# The Spin at the Rim

The magnetized surface of a topological insulator is modelled as a clean Dirac cone of pure spin states at zero temperature, with $\varepsilon=\sqrt{(vk)^2+m^2}$ and $v=3$ eV Å. With the Fermi level in the gap, $|\sigma_{xy}|=\tfrac12\,e^2/h$. Electrons then fill the upper band out to $k_F$. Solid curves show how much Hall conductivity is lost, dashed curves the out-of-plane spin of an upper-band electron at $k_F$.

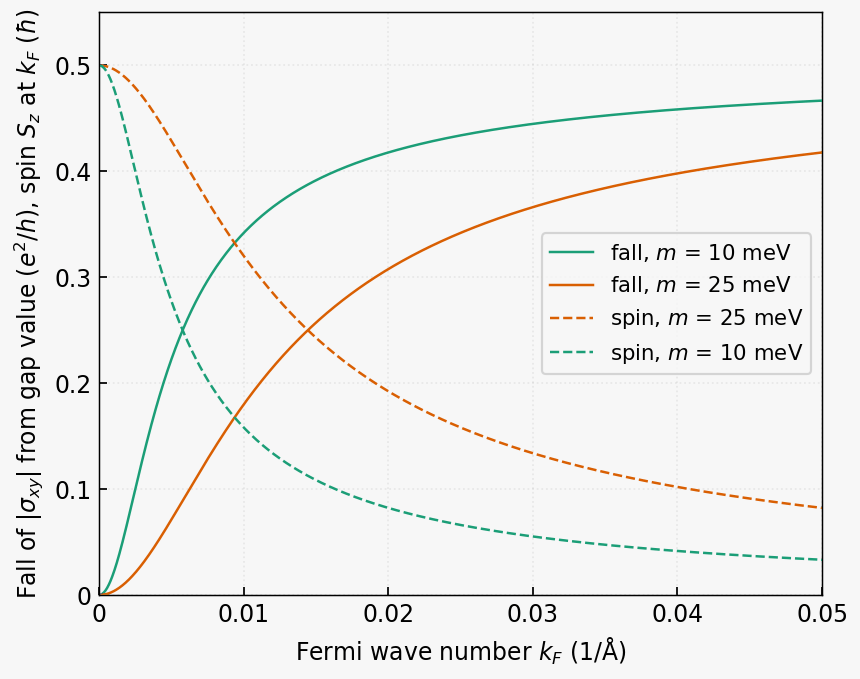

**Examiner:** Spin-resolved photoemission compares $S_z$ at $k_F$ with $S_z$ at the cone's centre. Can you predict the Hall conductivity from that ratio?

**Student:** No. The Hall conductivity sums over all occupied states. The spin belongs to one circle.

**Examiner:** Add the two orange curves at 0.02 Å⁻¹, then at 0.04.

**Student:** The same sum both times: the height at which the dashed curves start. Teal does it too. So I was wrong. The surviving fraction of $|\sigma_{xy}|$ equals the surviving fraction of $S_z$, and I needn't know $m$.

## Why the rim suffices

**Examiner:** How can one circle know about the whole disc?

**Student:** Inside $k_F$ both bands are filled and their Berry curvatures cancel. The loss is the lower band's former share:

$$\int_0^{k_F}\frac{v^2mk}{2\varepsilon^3}\,dk=\frac12-\frac{m}{2\varepsilon(k_F)}.$$

The integrand is a total derivative, so only centre and rim count. The last term is the plotted $S_z/\hbar$.

**Examiner:** Where is half the Hall conductivity gone?

**Student:** Where solid and dashed curves of one colour meet. The spin has halved, so $\varepsilon=2m$. For orange, $vk_F=\sqrt{50^2-25^2}=43$ meV, hence $k_F=0.014$ Å⁻¹. The orange pair does cross there.

**Examiner:** Why ask photoemission for a ratio?

**Student:** In a real crystal, spin-orbital mixing and the photoemission process alter the measured spin. A factor common to centre and rim cancels; one that varies with $k$ doesn't.

**Examiner:** And if a Hall bar still disagrees?

**Student:** The equality covers one surface's intrinsic part. Impurities can add terms of comparable size, and a Hall bar on a film also measures the opposite surface. I'd examine all three before giving up the cone.